# Why does a metal's density matrix decay as exp(−γr) at finite temperature, and what sets γ?

**Question**

I want to truncate the density matrix in a linear-scaling calculation of a metal line. My model is one parabolic band with the free-electron mass, an assumed Fermi velocity of 1.6 × 10⁶ m/s, and Fermi–Dirac occupations at 1000 K.

The claim I am trying to understand is that the off-diagonal elements fall off as $e^{-\gamma r}$, with

$$\gamma=\operatorname{Im}k(\mu+i\pi k_BT),$$

where $k(E)$ is the inverted dispersion relation. Three things puzzle me:

1. Why does a complex energy decide how a real-space quantity decays?
2. Does the formula give $\pi k_BT/(\hbar v_F)$ when the metal is cold, and what replaces that when $k_BT$ is large compared with $|\mu|$?
3. Can the result be reached without hunting for poles, so that I have an independent check?

---

**Answer**

The Fermi function has poles at complex energies, and the pole nearest the real axis gives the slowest-decaying wave in $\rho(r)$. The same rate follows from a calculation in the time domain, where for a cold metal it appears as thermal dephasing during the flight of an electron over the distance $r$. Both derivations are below, after the definitions they share.

## Conventions

Energies are measured from the band bottom, so $E(k)=\hbar^2k^2/2m$. The density matrix is given per spin, and $r>0$ is the distance between its two arguments. With

$$f(E)=\frac{1}{e^{(E-\mu)/k_BT}+1}$$

it reads

$$\rho(r)=\int\!\frac{d^3k}{(2\pi)^3}\,f(E(k))\,e^{i\mathbf k\cdot\mathbf r}=\frac{1}{2\pi^2r}\int_0^\infty k\sin(kr)\,f(E(k))\,dk .$$

The second form follows from the angular integral $4\pi\sin(kr)/(kr)$. It is a derivative of a one-dimensional integral:

$$\rho(r)=-\frac{1}{2\pi r}\frac{dg}{dr},\qquad g(r)=\frac{1}{2\pi}\int_{-\infty}^{\infty}f(E(k))\,e^{ikr}\,dk .\tag{1}$$

It is therefore enough to find $g(r)$. For $n=0,1,2,\dots$ I write

$$\omega_n=(2n+1)\pi k_BT,\qquad E_n=\mu+i\omega_n,\qquad k_n=\frac{\sqrt{2mE_n}}{\hbar}=q_n+i\gamma_n ,$$

with the principal square root, so that $q_n>0$ and $\gamma_n>0$. Here $\omega_n$ is an energy.

## Derivation 1: residues in the complex k plane

**Poles.** The denominator of $f$ vanishes where $e^{(E-\mu)/k_BT}=-1$, which means at $E=E_n$ and at $E=E_n^*$. The derivative of the denominator there is $-1/k_BT$, so each pole has residue $-k_BT$ in the variable $E$.

In the variable $k$, the equation $E(k)=E_n$ has the roots $\pm k_n$, and $E(k)=E_n^*$ has the roots $\pm k_n^*$. Those in the upper half-plane are $k_n$ and $-k_n^*$. Dividing by $dE/dk=\hbar^2k/m$ gives their residues in $k$:

$$-\frac{mk_BT}{\hbar^2k_n}\quad\text{at }k_n,\qquad +\frac{mk_BT}{\hbar^2k_n^*}\quad\text{at }-k_n^* .$$

**Closing the contour.** Since $r>0$, close the path in the upper half-plane with arcs of radius $K_N$ chosen by

$$\left(\frac{\hbar^2K_N^2}{2m}\right)^2=\mu^2+(2\pi Nk_BT)^2 .$$

For large $N$ these arcs pass between neighbouring poles, and $|f|$ stays bounded on them. The arc integral vanishes as $N\to\infty$ for two reasons:

- Within an angle $\pi/8$ of the real axis, $\operatorname{Re}E$ grows as $K_N^2$, so $f$ vanishes exponentially.
- On the rest of the arc, $|e^{ikr}|\le e^{-K_Nr\sin(\pi/8)}$.

**Sum.** The residue theorem now gives

$$g(r)=i\sum_{n=0}^\infty\frac{mk_BT}{\hbar^2}\left[-\frac{e^{ik_nr}}{k_n}+\frac{e^{-ik_n^*r}}{k_n^*}\right].$$

The second term in the bracket is the complex conjugate of $e^{ik_nr}/k_n$. The bracket is therefore $-2i\operatorname{Im}(e^{ik_nr}/k_n)$, and

$$g(r)=\frac{2mk_BT}{\hbar^2}\sum_{n=0}^\infty\operatorname{Im}\frac{e^{ik_nr}}{k_n}.\tag{2}$$

**Three dimensions.** The series converges uniformly for $r\ge r_0>0$, and so does its term-by-term derivative. Equation (1) then yields

$$\rho(r)=-\frac{mk_BT}{\pi\hbar^2r}\sum_{n=0}^\infty e^{-\gamma_nr}\cos(q_nr).\tag{3}$$

**The slowest term.** Squaring $k_n=q_n+i\gamma_n$ and separating real and imaginary parts gives

$$q_n^2-\gamma_n^2=\frac{2m\mu}{\hbar^2},\qquad q_n\gamma_n=\frac{m\omega_n}{\hbar^2}.\tag{4}$$

Also $q_n^2+\gamma_n^2=|k_n|^2=2m\sqrt{\mu^2+\omega_n^2}/\hbar^2$. Subtracting the first relation in (4) leaves

$$\gamma_n=\frac1\hbar\sqrt{m\left(\sqrt{\mu^2+\omega_n^2}-\mu\right)} .$$

This grows with $\omega_n$, so $n=0$ decays most slowly. At large $r$ the sum of all the other terms vanishes relative to $e^{-\gamma_0r}$, and

$$\boxed{\;\rho(r)\simeq-\frac{mk_BT}{\pi\hbar^2r}\,e^{-\gamma r}\cos(q_0r),\qquad \gamma=\gamma_0=\operatorname{Im}\frac{\sqrt{2m(\mu+i\pi k_BT)}}{\hbar}\;}\tag{5}$$

The symbol $\simeq$ refers to the envelope: at a zero of the cosine, the terms with $n\ge1$ supply what remains. The exponential thus comes with a factor $1/r$ and an oscillation.

## Derivation 2: free flight in real time

This route starts again from the definition of $g$. It writes the Fermi function as a superposition of time evolutions and lets a free particle propagate. No residues are collected.

**Fermi function as a time integral.** For real $x$, the standard Fourier sine integral is

$$\int_0^\infty\frac{\sin(xu)}{\sinh(\pi u)}\,du=\frac12\tanh\frac x2 .$$

Since $f=\tfrac12-\tfrac12\tanh[(E-\mu)/2k_BT]$, setting $x=(E-\mu)/k_BT$ and $u=k_BTt/\hbar$ gives

$$f(E)=\frac12-\frac{k_BT}{\hbar}\int_0^\infty\frac{\sin[(E-\mu)t/\hbar]}{\sinh(\pi k_BTt/\hbar)}\,dt .\tag{6}$$

**Insert the propagator.** The function $g(r)$ is the position-space kernel of $f(H)$ for a free particle in one dimension. The kernel of $e^{-iHt/\hbar}$ is

$$K(r,t)=\sqrt{\frac{m}{2\pi i\hbar t}}\;\exp\!\left(\frac{imr^2}{2\hbar t}\right),$$

and that of $e^{+iHt/\hbar}$ is $K^*$. Hence $\sin[(H-\mu)t/\hbar]$ has the kernel $-\operatorname{Im}[e^{i\mu t/\hbar}K(r,t)]$. The constant $\tfrac12$ in (6) contributes $\tfrac12\delta(r)$, which is zero for $r>0$. Reading (6) as an identity between distributions in $r$, we get

$$g(r)=\frac{k_BT}{\hbar}\operatorname{Im}\int_0^\infty\frac{e^{i\mu t/\hbar}K(r,t)}{\sinh(\pi k_BTt/\hbar)}\,dt .\tag{7}$$

**Make the integral absolutely convergent.** Turn the time path to $t=se^{-i\varphi}$ with $s>0$ and a small angle $\varphi>0$ satisfying $\mu\sin\varphi<\pi k_BT\cos\varphi$. The zeros of the hyperbolic sine lie on the imaginary time axis and are not crossed. The integrand now vanishes exponentially both for $s\to0$ and for $s\to\infty$. On this path $\operatorname{Re}t>0$, so we may expand

$$\frac{1}{\sinh(\pi k_BTt/\hbar)}=2\sum_{n=0}^\infty e^{-\omega_nt/\hbar}$$

and integrate term by term.

**One integral is needed.** Each term has the form

$$J(a,b)=\int_0^\infty t^{-1/2}e^{-a/t-bt}\,dt=\sqrt{\frac{\pi}{b}}\;e^{-2\sqrt a\sqrt b}.\tag{8}$$

To prove (8) for positive $a,b$, put $t=u^2$ and complete the square:

$$J=2e^{-2\sqrt{ab}}\int_0^\infty e^{-(\sqrt b\,u-\sqrt a/u)^2}du .$$

The Cauchy–Schlömilch substitution turns the remaining integral into $b^{-1/2}\int_0^\infty e^{-y^2}dy=\tfrac12\sqrt{\pi/b}$. Both sides of (8) are analytic for $\operatorname{Re}a>0$ and $\operatorname{Re}b>0$, so the formula holds there too. On the turned path the parameters are $ae^{i\varphi}$ and $be^{-i\varphi}$, both with positive real part. The phases cancel in the exponent, and the phase of the prefactor cancels against that of $t^{-1/2}dt$.

**Evaluate.** Here

$$a=-\frac{imr^2}{2\hbar},\qquad b_n=\frac{\omega_n-i\mu}{\hbar}=-\frac{iE_n}{\hbar}.$$

The principal roots are $\sqrt a=e^{-i\pi/4}r\sqrt{m/2\hbar}$ and $\sqrt{b_n}=e^{-i\pi/4}\sqrt{E_n/\hbar}$. Their product gives

$$-2\sqrt a\sqrt{b_n}=\frac{i\sqrt{2mE_n}\,r}{\hbar}=ik_nr .$$

The prefactors combine to

$$\sqrt{\frac{m}{2\pi i\hbar}}\sqrt{\frac{\pi}{b_n}}=\sqrt{\frac{m}{2E_n}}=\frac{m}{\hbar k_n}.$$

With the factor 2 from the expansion of the hyperbolic sine,

$$g(r)=\frac{2mk_BT}{\hbar^2}\sum_{n=0}^\infty\operatorname{Im}\frac{e^{ik_nr}}{k_n}.$$

Applying (1) to this sum gives

$$\rho(r)=-\frac{mk_BT}{\pi\hbar^2r}\sum_{n=0}^\infty\operatorname{Re}e^{ik_nr}.$$

The slowest term belongs to the smallest thermal damping $\omega_0=\pi k_BT$, because $\operatorname{Im}\sqrt{\mu+i\omega}$ increases with $\omega$. Its decay rate is $\gamma=\operatorname{Im}k_0$, as in (5).

**What the exponent means.** The exponent $-a/t-b_0t$ is stationary at $t=\sqrt a/\sqrt{b_0}=mr/(\hbar k_0)$, a complex flight time. For $\pi k_BT\ll\mu$ it tends to $r/v_F$. The thermal factor $e^{-\pi k_BTt/\hbar}$ taken at that time is $e^{-\pi k_BTr/(\hbar v_F)}$, which is the cold-metal decay.

## The two limits

Let $v_F=\sqrt{2\mu/m}$ for $\mu>0$. The closed form is

$$\gamma=\frac1\hbar\sqrt{m\left(\sqrt{\mu^2+(\pi k_BT)^2}-\mu\right)} .$$

**Cold metal, $\pi k_BT\ll\mu$.** The inner bracket tends to $(\pi k_BT)^2/2\mu$, so

$$\gamma\to\frac{\pi k_BT}{\hbar}\sqrt{\frac{m}{2\mu}}=\frac{\pi k_BT}{\hbar v_F}.$$

Relation (4) gives $\gamma=\pi k_BT/(\hbar\cdot\hbar q_0/m)$ with $\hbar q_0/m>v_F$. The limiting formula therefore overestimates $\gamma$ at every $T>0$.

**Thermal energy large, $\pi k_BT\gg|\mu|$.** The inner bracket tends to $\pi k_BT$, so

$$\gamma\to\frac{\sqrt{\pi mk_BT}}{\hbar}\propto\sqrt T .$$

The condition is on $\mu$. If $\mu$ moves with temperature, the square-root law holds as long as $|\mu|$ stays small compared with $\pi k_BT$.

Where does the cold-metal law give way to the square-root law? The plot shows $\gamma$ in units of $k_\mu=\sqrt{2m\mu}/\hbar$ against $\pi k_BT/\mu$ for a fixed $\mu>0$, together with the two limiting formulas. The closed form lies below both and passes from one to the other around their crossing at $\pi k_BT=2\mu$.

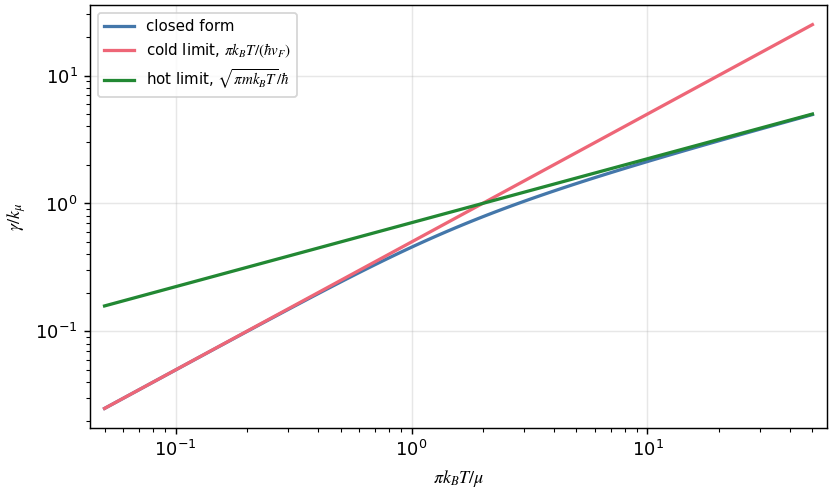

## Numbers for your model

Your parameters give $\mu=mv_F^2/2=$ 7.28 eV, while $\pi k_BT=$ 0.271 eV at 1000 K. The closed form then gives $\gamma=$ 0.257 nm⁻¹. The limiting formula $\pi k_BT/(\hbar v_F)$ is larger by a relative amount of 1.7 × 10⁻⁴.

Suppose you cut where the exponential factor has dropped to $\eta=$ 0.001. The cutoff radius is $R=\ln(1/\eta)/\gamma$. Keeping $\mu$ fixed:

| T (K) | 1/γ (nm) | R (nm) |
|---|---|---|
| 500 | 7.78 | 53.7 |
| 1000 | 3.89 | 26.9 |
| 2000 | 1.95 | 13.4 |

For comparison, a model band with $\mu=0$ and the same mass has $1/\gamma=$ 0.531 nm at 1000 K.

On a real-space grid of uniform density $n_g$, each row of the truncated matrix in a bulk sample keeps about $\tfrac{4\pi}{3}R^3n_g$ entries. This count does not depend on the size of the sample once the sample extends well beyond $R$, so storage grows linearly with size. In the cold limit $R\propto1/T$, so the count per row scales as $T^{-3}$: halving the temperature multiplies it by 8.

## A numerical check you can repeat

Take $k_BT=\mu/2$ and $k_\mu r=10$, where $k_\mu=\sqrt{2m\mu}/\hbar$. The dimensionless density matrix $\rho/k_\mu^3$ comes out as follows:

- direct quadrature of the $k$ integral: −9.2235 × 10⁻⁶
- series (3): −9.2235 × 10⁻⁶
- leading term (5) alone: −9.2253 × 10⁻⁶

## What each route assumes

**Both routes** assume independent electrons in a uniform system, an isotropic parabolic band, Fermi–Dirac occupations and $T>0$. Both use (1) to pass from one dimension to three. The temperature in $\gamma$ is the one in the occupations.

**Derivation 1** needs $f(E(k))$ to continue analytically into the upper half of the $k$ plane, with isolated poles as its singularities, and it needs the arcs to drop out. The parabola enters through the positions of the poles and the estimate on the arcs.

The argument carries over to a one-dimensional periodic band if $E(k)$ is analytic in a strip that contains the nearest poles. For $r$ equal to a lattice vector, one shifts the integration path upwards across those poles, and the vertical sides cancel by periodicity. The decay rate is the smallest positive $\operatorname{Im}k$ among the solutions of $E(k)=\mu\pm i\omega_n$, $n=0,1,2,\dots$. At low temperature, expanding about a Fermi point with speed $v\neq0$ gives $\omega_n/(\hbar v)$, which is smallest for $n=0$, so the fastest Fermi point sets the decay.

**Derivation 2** needs the representation (6) of the Fermi function and the free-particle propagator in closed form. The parabola is thus built in from the start. It also needs the small turn of the time path, which makes the exchange of sum and integral legitimate. In return, it requires neither the poles of $f$ in the $k$ plane nor an estimate on large arcs there, and in the cold limit it shows the decay as dephasing at the rate $\pi k_BT/\hbar$ during the flight.